HOLDING CURRENT OF A THYRISTOR WITH TWO SHUNT RESISTANCES

Student: A lateral silicon-controlled rectifier in bulk CMOS is a pnp and an npn transistor that feed each other's bases. Each base also has a resistive path to its emitter terminal. I would say the device stays on as soon as the current covers those two resistive paths. So the holding current is the sum of the two shunt currents, and we are done.

Lecturer: That sum leaves out the base currents. Let us fix the circuit and find out what they cost. The p+ anode is the emitter of the pnp, the n-well is its base, and the p-substrate is its collector. The n+ cathode is the emitter of the npn, the p-substrate is its base, and the n-well is its collector. The well contact is tied to the anode, so a resistance R_well lies between anode and n-well. The substrate contact is tied to the cathode, so a resistance R_sub lies between substrate and cathode.

Student: Which way do you count the currents?

Lecturer: In the direction of normal forward operation, so that they come out positive there:

B_n: into the npn base
C_n: into the npn collector
B_p: out of the pnp base
C_p: out of the pnp collector
I_s = V_BE/R_sub: from substrate to cathode
I_w = V_EB/R_well: from anode to n-well
J: into the anode terminal, and out of the cathode terminal

V_BE belongs to the npn and V_EB to the pnp. The state is steady, so no charge accumulates at any node.

Student: V_BE depends on the current. Then I_s isn't a number but a function.

Lecturer: In this model it is a number, by a premise. An emitter junction is off below a fixed voltage and carries no current. When it is on, its voltage equals that fixed value: V_BE = V_n for the npn and V_EB = V_p for the pnp, both positive. With both junctions on, I_s = V_n/R_sub and I_w = V_p/R_well are fixed positive currents.

Student: And the junction in the middle, between well and substrate?

Lecturer: It gets the same treatment. Let V_mid be the substrate potential minus the well potential, so that positive V_mid is forward bias. Below a fixed positive voltage V_m, smaller than V_n + V_p, the middle junction carries no current of its own. When it conducts, V_mid = V_m. Leakage and avalanche multiplication are set to zero.

Student: You need the gains too.

Lecturer: Each transistor is a superposition of forward and reverse operation, as in the Ebers–Moll model, with constant gains. For the npn, let F_n ≥ 0 be the base current due to the emitter junction and G_n ≥ 0 the base current due to the middle junction. With forward gain β_n and reverse gain ρ_n, all gains being positive,

B_n = F_n + G_n
C_n = β_n F_n − (ρ_n + 1) G_n

The minus sign arises because in reverse operation the collector acts as the emitter, and its current ρ_n G_n + G_n leaves through the collector terminal. The pnp obeys the same two equations with index p. The same V_mid drives both reverse parts, so I take G_n = κ G_p with a fixed κ > 0.

Student: That's a lot of machinery. Why not write C_n = β_n B_n and C_p = β_p B_p and solve?

Lecturer: Because that gives one current, and you could not tell me why it is the smallest one. The holding current is a minimum: the smallest J > 0 for which a steady conducting state exists with the anode at or above the cathode potential. To prove a minimum, we need the other conducting states as well.

Student: Fine. How far are they from C_n = β_n B_n?

Lecturer: Define the shortfall X_n = β_n B_n − C_n and insert the two equations:

X_n = β_n (F_n + G_n) − β_n F_n + (ρ_n + 1) G_n
    = (β_n + ρ_n + 1) G_n ≥ 0

In the same way X_p = (β_p + ρ_p + 1) G_p ≥ 0. So

C_n = β_n B_n − X_n,   C_p = β_p B_p − X_p   (1)

Both shortfalls vanish when the middle junction does not conduct, and both are positive when it does.

Student: Before you go on, could one transistor conduct while the other is off? That might need less current.

Lecturer: Use the current balances of the two inner nodes. Into the n-well flow B_p and I_w, and out of it flows C_n. Into the substrate flows C_p, and out of it flow B_n and I_s. Hence

C_n = B_p + I_w   (2)
C_p = B_n + I_s   (3)

Suppose the npn emitter junction is off. Then F_n = 0 and C_n = −(ρ_n + 1) G_n ≤ 0. Since B_p ≥ 0, equation (2) gives I_w ≤ 0, hence V_EB ≤ 0, and the pnp emitter junction is off too. If we start with the pnp off, equation (3) gives I_s ≤ 0 and turns the npn off by the same argument. So both are on or both are off.

Student: And with both off, the middle junction could still carry something.

Lecturer: Add the voltages from anode to cathode:

V_AC = V_EB + V_BE − V_mid   (4)

With both emitter junctions off we just found V_EB ≤ 0 and V_BE ≤ 0. For V_AC ≥ 0, equation (4) then requires V_mid ≤ 0, so G_n = G_p = 0. All transistor currents vanish, and (2) and (3) leave I_w = I_s = 0. That state has J = 0. Every state with J > 0 and V_AC ≥ 0 therefore has both emitter junctions on.

Student: Good, so now I may use the fixed I_s and I_w. Let me insert (1) into the balances:

β_n B_n − X_n = B_p + I_w
β_p B_p − X_p = B_n + I_s

From the first, B_p = β_n B_n − X_n − I_w. Putting that into the second:

β_p (β_n B_n − X_n − I_w) − X_p = B_n + I_s

Collecting B_n gives

(β_n β_p − 1) B_n = I_s + X_p + β_p (I_w + X_n)   (5)

Lecturer: Exchange the two transistors, which swaps n with p and I_s with I_w, and you have the other one:

(β_n β_p − 1) B_p = I_w + X_n + β_n (I_s + X_p)   (6)

Student: If β_n β_p is below 1, I get negative base currents. Is that a real restriction or a bad choice of unknowns?

Lecturer: It is a real restriction of this circuit. The right side of (5) is positive because I_s and I_w are positive and the shortfalls are not negative. On the left, B_n = F_n + G_n is not negative. The equation can hold if and only if its factor is positive:

β_n β_p > 1   (7)

For β_n β_p ≤ 1 there is no conducting state at any current.

Student: I've seen the condition written with the common-base gains, α_n + α_p > 1. Do the two agree?

Lecturer: Put α = β/(β + 1) for each transistor, so that β = α/(1 − α). Then

β_n β_p − 1 = [α_n α_p − (1 − α_n)(1 − α_p)] / [(1 − α_n)(1 − α_p)]
            = (α_n + α_p − 1) / [(1 − α_n)(1 − α_p)]

Both α lie between 0 and 1, so the denominator is positive and the two conditions are the same.

Student: Now the terminal current. The anode feeds the pnp emitter and R_well. The emitter current is B_p + C_p, so J = B_p + C_p + I_w.

Lecturer: Replace C_p by means of (3):

J = B_n + B_p + I_s + I_w   (8)

Here is the answer to your opening claim. The anode current is the sum of the two shunt currents plus the two base currents.

Student: But the base currents could be tiny. Then I'd still be right.

Lecturer: Equations (5) and (6) decide that. Add them:

(β_n β_p − 1)(B_n + B_p) = (β_n + 1)(I_s + X_p) + (β_p + 1)(I_w + X_n)

Insert this sum into (8) and put everything over the common denominator. The factor of I_s in the numerator is

(β_n + 1) + (β_n β_p − 1) = β_n (β_p + 1)

and the factor of I_w is

(β_p + 1) + (β_n β_p − 1) = β_p (β_n + 1)

The shortfalls keep their own factors. So for every conducting state

J = I_H + [(β_p + 1) X_n + (β_n + 1) X_p] / (β_n β_p − 1)   (9)

with

I_H = [β_n (β_p + 1) I_s + β_p (β_n + 1) I_w] / (β_n β_p − 1)   (10)

Student: I see it. The bracket in (9) can't be negative, so J ≥ I_H. But that makes I_H a lower bound. You still owe me a state that reaches it.

Lecturer: Set G_n = G_p = 0. Then X_n = X_p = 0, and (5) and (6) give

B_n = F_n = (I_s + β_p I_w) / (β_n β_p − 1)
B_p = F_p = (I_w + β_n I_s) / (β_n β_p − 1)   (11)

Both are positive under (7), as the emitter junctions require. The middle junction does not conduct, which is allowed for any V_mid up to V_m. By (4), V_AC can then have any value from V_n + V_p − V_m upward, and this lower end is positive by premise. So the state exists, its current is I_H, and I_H is the minimum we defined.

Student: And above I_H? If there were gaps, the name "holding current" would mislead.

Lecturer: Let the middle junction conduct at V_mid = V_m. Since G_n = κ G_p, both shortfalls are proportional to G_p, and (9) makes J grow linearly with G_p from I_H without bound. Each J > I_H therefore belongs to exactly one value of G_p.

Student: Unless the emitter part F_n goes negative. B_n is positive, but you subtract G_n from it.

Lecturer: Then compute it. Subtract (β_n β_p − 1) G_n from both sides of (5) and use X_n = (β_n + ρ_n + 1) G_n. The factor of G_n on the right becomes

β_p (β_n + ρ_n + 1) − β_n β_p + 1 = β_p (ρ_n + 1) + 1

so that

(β_n β_p − 1) F_n = I_s + β_p I_w + X_p + [β_p (ρ_n + 1) + 1] G_n

Every term on the right is positive or zero, and the first two are positive. The same holds for F_p after exchanging the transistors. There are no gaps: a conducting state exists for every J ≥ I_H, and for no positive J below it.

Student: Can I write I_H with the common-base gains as well?

Lecturer: Yes. From β = α/(1 − α) we have β + 1 = 1/(1 − α), so

β_n (β_p + 1) = α_n / [(1 − α_n)(1 − α_p)]

and correspondingly for the other factor. The common denominator cancels against the one in β_n β_p − 1, which leaves

I_H = (α_n I_s + α_p I_w) / (α_n + α_p − 1)   (12)

Student: That form bothers me. The gains appear in the numerator with plus signs. So more gain could mean more holding current?

Lecturer: They also appear in the denominator, so differentiate. The form with the shunt currents split off is convenient:

I_H = I_s + I_w + [(β_n + 1) I_s + (β_p + 1) I_w] / (β_n β_p − 1)   (13)

The derivative with respect to β_n, at fixed β_p, I_s and I_w, has the numerator

I_s (β_n β_p − 1) − β_p [(β_n + 1) I_s + (β_p + 1) I_w]
= −(β_p + 1) I_s − β_p (β_p + 1) I_w

and therefore

∂I_H/∂β_n = −(β_p + 1)(I_s + β_p I_w) / (β_n β_p − 1)²   (14)

This is negative. By the exchange of the transistors, the derivative with respect to β_p is negative too. More gain lowers the holding current.

Student: How low can it go?

Lecturer: Read (13). The fraction is positive for finite gains and tends to zero when both gains grow without bound. So I_H lies above I_s + I_w and approaches it in that limit. Your opening claim is the limit of infinite gains. At the other end, when β_n β_p falls towards 1, the numerator of the fraction stays positive while the denominator tends to zero, and I_H grows without bound.

Student: And the resistances?

Lecturer: Equation (10) is linear in I_s = V_n/R_sub and I_w = V_p/R_well with positive factors. Lowering either resistance raises the holding current.

Student: Then let's have numbers, and I want to see the balances close.

Lecturer: Take a model of the lateral rectifier with assumed parameters: gains β_n = 5 and β_p = 2, emitter-junction voltages V_n = 0.7 V and V_p = 0.7 V, and shunts R_sub = 500 Ω and R_well = 250 Ω. The results belong to this model. First check (7): β_n β_p = 10.0, which exceeds 1.

Student: The shunt currents are I_s = V_n/R_sub = 1.40 mA and I_w = V_p/R_well = 2.80 mA. Their sum is 4.20 mA.

Lecturer: And (10) gives the two contributions:

from R_sub: β_n (β_p + 1) I_s / (β_n β_p − 1) = 2.333 mA
from R_well: β_p (β_n + 1) I_w / (β_n β_p − 1) = 3.733 mA
total: I_H = 6.067 mA

Student: Now the balances. From (11), B_n = 0.7778 mA and B_p = 1.089 mA. The collector currents are C_n = β_n B_n = 3.889 mA and C_p = β_p B_p = 2.178 mA. In the well, B_p + I_w = 3.889 mA, which equals C_n. In the substrate, B_n + I_s = 2.178 mA, which equals C_p.

Lecturer: At the cathode, the npn emitter current and the substrate shunt add up to B_n + C_n + I_s = 6.067 mA, the same I_H that enters at the anode. Now suppose the supply can deliver at most 5 mA. Does this rectifier stay on?

Student: By my opening claim it would, because the supply covers both shunt currents. But the limit lies below I_H, and for a positive current below I_H there is no steady conducting state. So this supply can't hold it on.

Lecturer: The difference between I_H and your sum is 1.87 mA. By (8), that is B_n + B_p, the current that keeps the two transistors driving each other.

I_H stays above your sum I_s + I_w at every gain plotted, and raising either gain narrows the gap. The curves show I_H against β_n for β_p = 2 and β_p = 10, with the shunt currents fixed at I_s = 1.40 mA and I_w = 2.80 mA; the horizontal line is their sum.

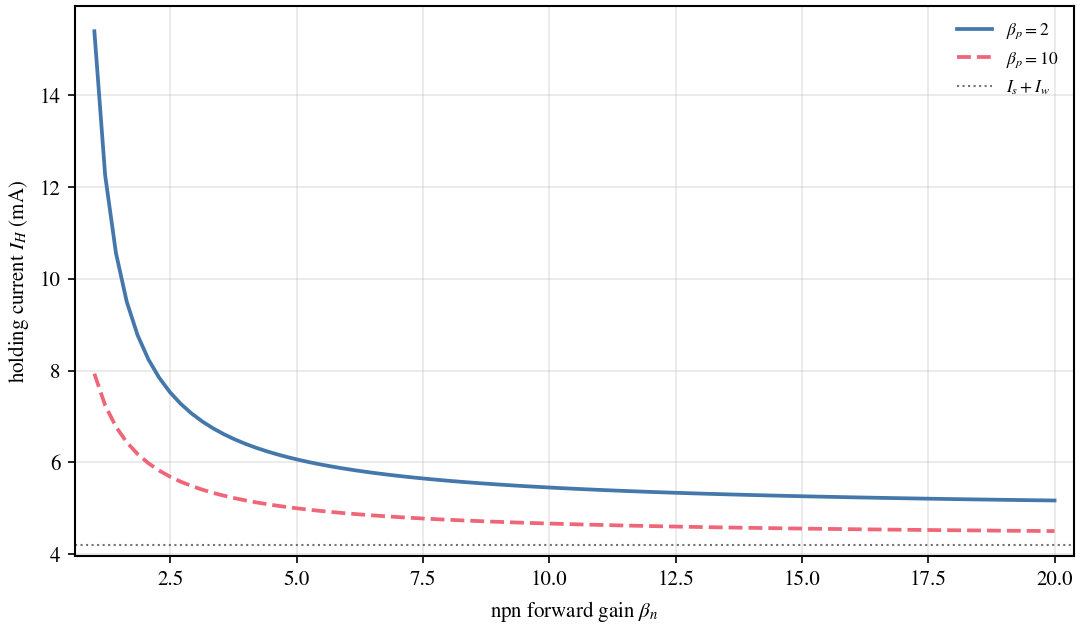

